# Appendix A. Layer order in the transfer-matrix bound-state condition

Multiplying the layer matrices of a multiple quantum well in reverse order gives the bound states of a different structure, the one whose stack has been turned round between its two outer barriers. The attempt in Section A.2 makes this slip and is **wrong**; its equations carry the label W.

## A.1 Premises and model

An electron moves along the growth axis $z$ in a single parabolic band, with zero in-plane wave vector, no applied field and no space charge. Its envelope function obeys

$$
-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m}\frac{d\psi}{dz}\right)+V\psi=E\psi , \tag{A1}
$$

where the band edge $V$ and the mass $m>0$ are piecewise constant and independent of $E$. With this form of the kinetic term, $\psi$ and $\chi=\psi'/m$ are continuous at every interface. We collect them in the column vector $u=(\psi,\chi)^{\mathsf T}$, on which matrices act from the left, and take $\psi$ real.

The layers are numbered $j=1,\dots,N$ from left to right. Layer $j$ occupies $z_{j-1}<z<z_j$ and has thickness $d_j$, with $z_0=0$ and $z_N=D$. Inside it, (A1) is the first-order system

$$
\psi'=m_j\chi ,\qquad \chi'=\frac{2(V_j-E)}{\hbar^2}\,\psi . \tag{A2}
$$

Its solution carries $u$ from the left face of the layer to the right face:

$$
u(z_j)=T_j\,u(z_{j-1}) . \tag{A3}
$$

For $E>V_j$, with $k_j=\sqrt{2m_j(E-V_j)}/\hbar$,

$$
T_j=\begin{pmatrix}\cos k_jd_j & (m_j/k_j)\sin k_jd_j\\ -(k_j/m_j)\sin k_jd_j & \cos k_jd_j\end{pmatrix}. \tag{A4}
$$

For $E<V_j$, with $\kappa_j=\sqrt{2m_j(V_j-E)}/\hbar$,

$$
T_j=\begin{pmatrix}\cosh \kappa_jd_j & (m_j/\kappa_j)\sinh \kappa_jd_j\\ (\kappa_j/m_j)\sinh \kappa_jd_j & \cosh \kappa_jd_j\end{pmatrix}. \tag{A5}
$$

At $E=V_j$ the matrix is the common limit of these two forms. Each $T_j$ is real, has determinant 1 and has two equal diagonal entries.

The outer barriers $L$ ($z<0$) and $R$ ($z>D$) are semi-infinite, and we consider energies $E<\min(V_L,V_R)$. Their decay constants $\kappa_L$ and $\kappa_R$ are defined like $\kappa_j$, and we write $g_L=\kappa_L/m_L$ and $g_R=\kappa_R/m_R$. A bound state varies as $e^{\kappa_Lz}$ on the left and as $e^{-\kappa_R(z-D)}$ on the right, so

$$
\chi(0)=g_L\,\psi(0),\qquad \chi(D)=-g_R\,\psi(D) . \tag{A6}
$$

If $\psi(0)$ vanished, (A6) and (A3) would make $u$ vanish everywhere. We may therefore fix the scale by $\psi(0)=1$.

The numerical model has the layout of a three-well InGaAs/InAlAs cascade active region at zero field. All its parameters, listed below, are assumed round values, so every numerical result belongs to the model and not to the alloys. Energies are measured from the band edge of the wells, and $m_e$ is the free-electron mass.

| Region | Role | Thickness (nm) | $V$ (meV) | $m/m_e$ |
|---|---|---|---|---|
| $L$ | outer barrier | semi-infinite | 700 | 0.08 |
| 1 | well | 1.0 | 0 | 0.04 |
| 2 | barrier | 1.5 | 500 | 0.08 |
| 3 | well | 5.0 | 0 | 0.04 |
| 4 | barrier | 2.0 | 500 | 0.08 |
| 5 | well | 4.0 | 0 | 0.04 |
| $R$ | outer barrier | semi-infinite | 500 | 0.08 |

The inner barriers and the right outer barrier share the height $V_0$. The left outer barrier is higher by an assumed step $\Delta V$ of 200 meV, which makes $g_L>g_R$. The case $\Delta V=0$ is treated in Section A.7.

## A.2 The wrong attempt

**This section is wrong, and its results are not the levels of the model.**

Start in the left barrier with the decaying solution,

$$
u(0)=\begin{pmatrix}1\\ g_L\end{pmatrix}. \tag{W1}
$$

The layers are met in the order $1,2,\dots,N$, so write their matrices down in that order:

$$
u(D)=W\,u(0),\qquad W=T_1T_2\cdots T_N . \tag{W2}
$$

The two components at the right end are then $W_{11}+g_LW_{12}$ and $W_{21}+g_LW_{22}$. Imposing the second condition of (A6) gives

$$
\tilde F(E)\equiv W_{21}+g_LW_{22}+g_RW_{11}+g_Lg_RW_{12}=0 , \tag{W3}
$$

and at a root the ratio $\psi(D)/\psi(0)$ is

$$
\tilde t=W_{11}+g_LW_{12} . \tag{W4}
$$

A tilde marks each result of this attempt. For the model, the three lowest roots of (W3) are 116.0, 173.8 and 404.4 meV. The attempt thus reports a spacing $\tilde E_3-\tilde E_2$ of 230.6 meV, which corresponds to a photon wavelength $hc/(\tilde E_3-\tilde E_2)$ of 5.38 µm. **These values are wrong.**

The attempt nevertheless passes two checks. First, $\det W=1$. Second, for a single well of thickness $d$ between equal barriers, with $w=k/m$ and $g_L=g_R=g$, the left side of (W3) factorises as

$$
\tilde F=-\frac{2}{w}\left(w\sin\frac{kd}{2}-g\cos\frac{kd}{2}\right)\left(w\cos\frac{kd}{2}+g\sin\frac{kd}{2}\right).
$$

Its zeros are the even and odd conditions of the finite square well, $w\tan(kd/2)=g$ and $w\cot(kd/2)=-g$. Neither check can detect a wrong order: the determinant of a product does not depend on the order of its factors, and a single factor has no order.

## A.3 The symptom: levels that depend on a fictitious interface

The point at which the stack ends and the outer barrier begins is a matter of bookkeeping. We may cut a slice $-s<z<0$ from the left barrier and count it as an extra layer 0, with band edge $V_L$ and mass $m_L$. The functions $V(z)$ and $m(z)$ are unchanged, so no level may depend on $s$.

By (A5), the matrix of the slice is

$$
T_0=\begin{pmatrix}\cosh\kappa_Ls & g_L^{-1}\sinh\kappa_Ls\\ g_L\sinh\kappa_Ls & \cosh\kappa_Ls\end{pmatrix}. \tag{A7}
$$

The starting vector at $z=-s$ is again proportional to $(1,g_L)^{\mathsf T}$. The recipe (W2) puts the new layer at the head of the list and replaces $W$ by $T_0W$. Solving (W3) with this product gives the following roots.

| $s$ (nm) | $\tilde E_1$ (meV) | $\tilde E_2$ (meV) | $\tilde E_3$ (meV) |
|---|---|---|---|
| 0 | 116.03 | 173.78 | 404.43 |
| 0.5 | 116.33 | 173.87 | 422.19 |
| 2 | 116.46 | 173.91 | 438.19 |

Relabelling 2 nm of barrier moves the third root by 33.8 meV. The recipe assigns different spectra to one Hamiltonian, which proves it wrong without any knowledge of the correct levels.

The same test points to the cause. Direct multiplication gives

$$
T_0\begin{pmatrix}1\\ \pm g_L\end{pmatrix}=e^{\pm\kappa_Ls}\begin{pmatrix}1\\ \pm g_L\end{pmatrix}. \tag{A8}
$$

If $T_0$ acted directly on the starting vector, it would rescale that vector and leave every root in place. Since the roots move, $T_0$ is not acting first, although its layer comes first.

## A.4 The faulty line

The faulty line is (W2). In a product applied to a column vector, the rightmost factor acts first. Using (A3) twice gives

$$
u(z_2)=T_2\,u(z_1)=T_2T_1\,u(0),
$$

whereas (W2) has $T_1T_2$. Line (W1) is correct, and (W3) and (W4) are correct steps applied to the wrong matrix.

The two orders differ because layer matrices do not commute in general. For a well 1 with $w=k_1/m_1$ followed by a barrier 2 with $g=\kappa_2/m_2$, equations (A4) and (A5) give

$$
T_1T_2-T_2T_1=\left(\frac{g}{w}+\frac{w}{g}\right)\sin k_1d_1\,\sinh\kappa_2d_2\begin{pmatrix}1&0\\0&-1\end{pmatrix}. \tag{A9}
$$

The bracket and the hyperbolic sine are positive, so this commutator vanishes if and only if $k_1d_1$ is a multiple of $\pi$. For this pair the slip changes the diagonal entries and leaves the off-diagonal entries intact; Section A.6 extends that statement to any number of layers.

## A.5 The mended derivation

Repeated use of (A3) adds each new matrix on the left:

$$
u(D)=M\,u(0),\qquad M=T_NT_{N-1}\cdots T_1 . \tag{A10}
$$

With $u(0)=(1,g_L)^{\mathsf T}$, the values at the right end are

$$
\psi(D)=M_{11}+g_LM_{12},\qquad \chi(D)=M_{21}+g_LM_{22} . \tag{A11}
$$

At any energy below both outer band edges, the continuation into the right barrier has the form $\psi=a\,e^{-\kappa_R(z-D)}+b\,e^{\kappa_R(z-D)}$. Matching at $z=D$ gives $\psi(D)=a+b$ and $\chi(D)=g_R(b-a)$, hence $\chi(D)+g_R\psi(D)=2g_Rb$. The solution is square-integrable if and only if $b=0$. Inserting (A11) yields the bound-state condition

$$
\boxed{F(E)\equiv M_{21}+g_LM_{22}+g_RM_{11}+g_Lg_RM_{12}=0 .} \tag{A12}
$$

It is necessary and sufficient for any finite stack obeying (A1), at energies $E<\min(V_L,V_R)$. At a root, the amplitude ratio is

$$
t\equiv\frac{\psi(D)}{\psi(0)}=M_{11}+g_LM_{12} . \tag{A13}
$$

This ratio is nonzero, since $t=0$ would force $u(D)=0$, which is impossible for $\det M=1$ and $u(0)\neq0$.

**The slice test.** Counting the slice as layer 0 now replaces $M$ by $MT_0$. By (A8), $F$ becomes $e^{\kappa_Ls}F$. The prefactor has no zeros, so the levels are independent of $s$, as required.

**Normalisation.** Let a dot denote $\partial/\partial E$, taken on the solution that decays to the left and has $\psi(0)=1$. Differentiating (A2) with respect to $E$ gives

$$
\frac{d}{dz}\left(\psi\dot\chi-\chi\dot\psi\right)=-\frac{2}{\hbar^2}\,\psi^2 .
$$

The bracket is continuous at the interfaces and vanishes as $z\to-\infty$, so its value at $D$ is $-(2/\hbar^2)\int_{-\infty}^{D}\psi^2dz$. Since $F=\chi(D)+g_R\psi(D)$, and $\chi(D)=-g_Rt$ at a root,

$$
t\dot F=\left(\psi\dot\chi-\chi\dot\psi\right)_{z=D}+\dot g_R\,t^2 .
$$

Here $\dot g_R=-1/(\hbar^2\kappa_R)$, so the last term is $-2/\hbar^2$ times the integral $t^2/(2\kappa_R)$ of $\psi^2$ over the right barrier. Adding the two parts gives

$$
\mathcal N\equiv\int_{-\infty}^{\infty}\psi^2\,dz=-\frac{\hbar^2}{2}\,t\,\dot F . \tag{A14}
$$

Because $\mathcal N>0$, every root of $F$ is simple. The probabilities of finding the electron in the two outer barriers are

$$
P_L=\frac{1}{2\kappa_L\mathcal N},\qquad P_R=\frac{t^2}{2\kappa_R\mathcal N} . \tag{A15}
$$

## A.6 What the reversed product solves

For a $2\times2$ matrix $X$, define

$$
X^{\#}=JX^{\mathsf T}J,\qquad J=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
$$

This operation exchanges the diagonal entries and keeps the off-diagonal ones. Since $J^2$ is the identity and transposition reverses products, $(XY)^{\#}=Y^{\#}X^{\#}$. Each layer matrix has equal diagonal entries, so $T_j^{\#}=T_j$. It follows that

$$
W=M^{\#}=\begin{pmatrix}M_{22}&M_{12}\\ M_{21}&M_{11}\end{pmatrix}. \tag{A16}
$$

Substitution in (W3) gives

$$
\tilde F=M_{21}+g_LM_{11}+g_RM_{22}+g_Lg_RM_{12},
$$

which is (A12) with $g_L$ and $g_R$ exchanged. The wrong roots are therefore the true levels of the same stack with its outer barriers exchanged. By reflection, they are also the levels of the reversed stack between the original barriers.

This accounts for the drift in Section A.3. The product $T_0W$ describes the sequence $L,5,4,3,2,1,0,R$, in which the slice has been moved to the far end. There it replaces a thickness $s$ of the barrier $V_0$ by the higher barrier $V_L$, and so raises the levels.

Subtracting the two conditions gives the error in closed form:

$$
\tilde F-F=(g_L-g_R)(M_{11}-M_{22}) . \tag{A17}
$$

A true level is thus also a root of the wrong condition if and only if $g_L=g_R$ or $M_{11}=M_{22}$ at that energy. Identical outer barriers satisfy the first equality at every energy. A stack that reads the same in both directions has $W=M$ and, by (A16), satisfies the second at every energy. The roots of (W3) can therefore differ from the true levels only if $g_L\neq g_R$ and the sequence of layers in the product, including any slice counted as a layer, is asymmetric.

## A.7 Size of the error in the three-well model

### Unequal outer barriers

The model of Section A.1 has both asymmetries. The three lowest roots of (A12) and (W3), and their spacings, compare as follows.

| Quantity | Correct (meV) | Reversed order (meV) | Reversed minus correct (meV) |
|---|---|---|---|
| $E_1$ | 115.6 | 116.0 | 0.4 |
| $E_2$ | 162.5 | 173.8 | 11.3 |
| $E_3$ | 438.5 | 404.4 | -34.0 |
| $E_2-E_1$ | 46.9 | 57.8 | 10.9 |
| $E_3-E_2$ | 276.0 | 230.6 | -45.3 |

The slip places level 2 too high and level 3 too low, so the two errors add in their spacing, which comes out too small by 16.4 %. The corresponding wavelength is 4.49 µm, against the wrong 5.38 µm. The lower spacing $E_2-E_1$ comes out too large by 23.2 %.

The functions $F$ of (A12) and $\tilde F$ of (W3) are plotted against energy for the model with $\Delta V$ = 200 meV; the zeros of $F$ are the true levels and those of $\tilde F$ the wrong ones. The first zeros almost coincide, whereas the reversed order moves the second zero up by 11.3 meV and the third down by 34.0 meV.

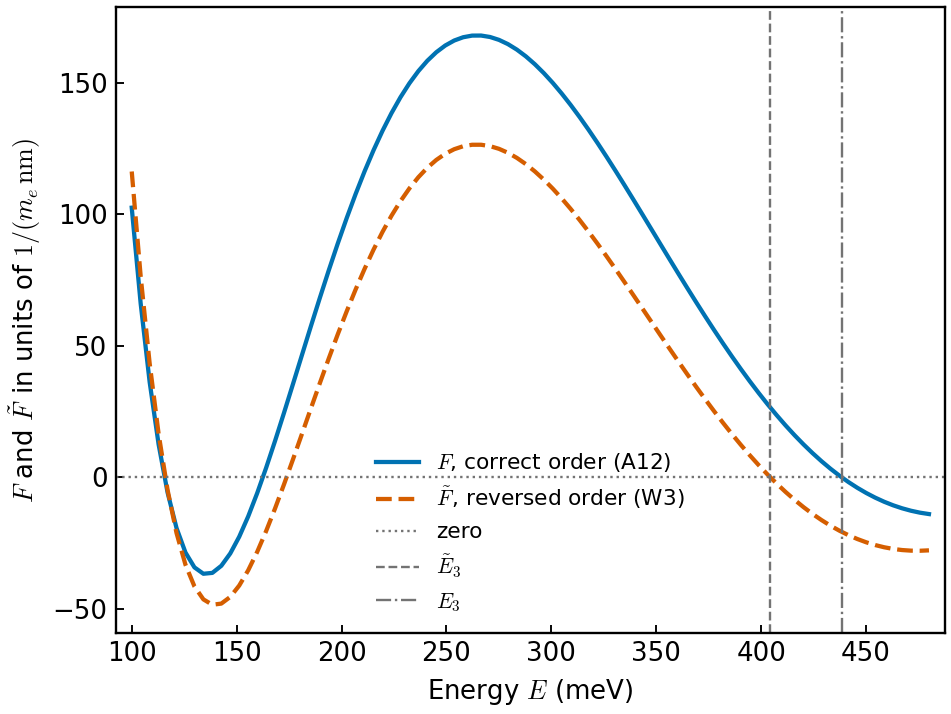

### Equal outer barriers

Now set $\Delta V=0$, so that $g_L=g_R=g$ and $\kappa_L=\kappa_R=\kappa$. By (A17) the error in every energy is zero, but the error in the wave function remains. Equations (A13), (W4) and (A16) give

$$
t\,\tilde t=(M_{11}+gM_{12})(M_{22}+gM_{12})=\det M+M_{12}F .
$$

At a bound state $F=0$, and $\det M=1$, so

$$
\tilde t=1/t . \tag{A18}
$$

By (A15) the ratio of the two tail probabilities is $P_R/P_L=t^2$, and the reversed product inverts it. The table lists the levels $E_n^{(0)}$ for $\Delta V=0$, both amplitude ratios and the correct probabilities.

| $n$ | $E_n^{(0)}$ (meV) | $t$ (correct) | $\tilde t$ (wrong) | $P_L$ (%) | $P_R$ (%) |
|---|---|---|---|---|---|
| 1 | 115.2 | 1.53 | 0.655 | 0.266 | 0.619 |
| 2 | 162.3 | −8.60 | −0.116 | 0.0929 | 6.87 |
| 3 | 403.6 | 0.155 | 6.44 | 26.7 | 0.643 |

Level 3 has its larger tail on the left, with $P_R/P_L$ equal to 0.0241. The wrong attempt gives 41.5 and puts the larger tail on the right. For level 2 the sides are the other way round: the correct ratio is 73.9 and the wrong one is 0.0135.

The slice test still exposes the slip if it is applied to the amplitude. At a root, $W(1,g)^{\mathsf T}=\tilde t\,(1,-g)^{\mathsf T}$, so by (A8) the product $T_0W$ gives $\psi(D)/\psi(-s)=e^{-\kappa s}\tilde t$. In the left barrier $\psi(0)=e^{\kappa s}\psi(-s)$, and the reported ratio $\psi(D)/\psi(0)$ becomes $e^{-2\kappa s}\tilde t$, which depends on the arbitrary $s$. The correct product $MT_0$ gives $\psi(D)/\psi(-s)=e^{\kappa s}t$, and hence $\psi(D)/\psi(0)=t$ for every $s$.

### Signs of the energy errors

The two outer barriers of the model have the same mass, so exchanging them amounts to moving the step $\Delta V$ from the left side to the right side. The Hellmann–Feynman theorem, applied to a nondegenerate bound level of (A1), gives $\partial E_n/\partial V_L=P_L$ and $\partial E_n/\partial V_R=P_R$. Expanding the correct and the wrong level about $\Delta V=0$ and subtracting, we obtain

$$
\tilde E_n-E_n=(P_R-P_L)\,\Delta V+O(\Delta V^2), \tag{A19}
$$

with the probabilities of the equal-barrier state. The coefficient $P_R-P_L$ is 0.0677 for level 2 and −0.260 for level 3, and these signs agree with those of the errors found at the full step.

At the full step of 200 meV, raising the left barrier lifts level 3 above $E_3^{(0)}$ by 35 meV, whereas raising the right barrier lifts it by 0.81 meV. For level 2 the two shifts are 0.14 meV and 11 meV. The reversed product moves the step away from the larger tail of level 3 and onto the larger tail of level 2, and thereby reduces $E_3-E_2$ by 45.3 meV.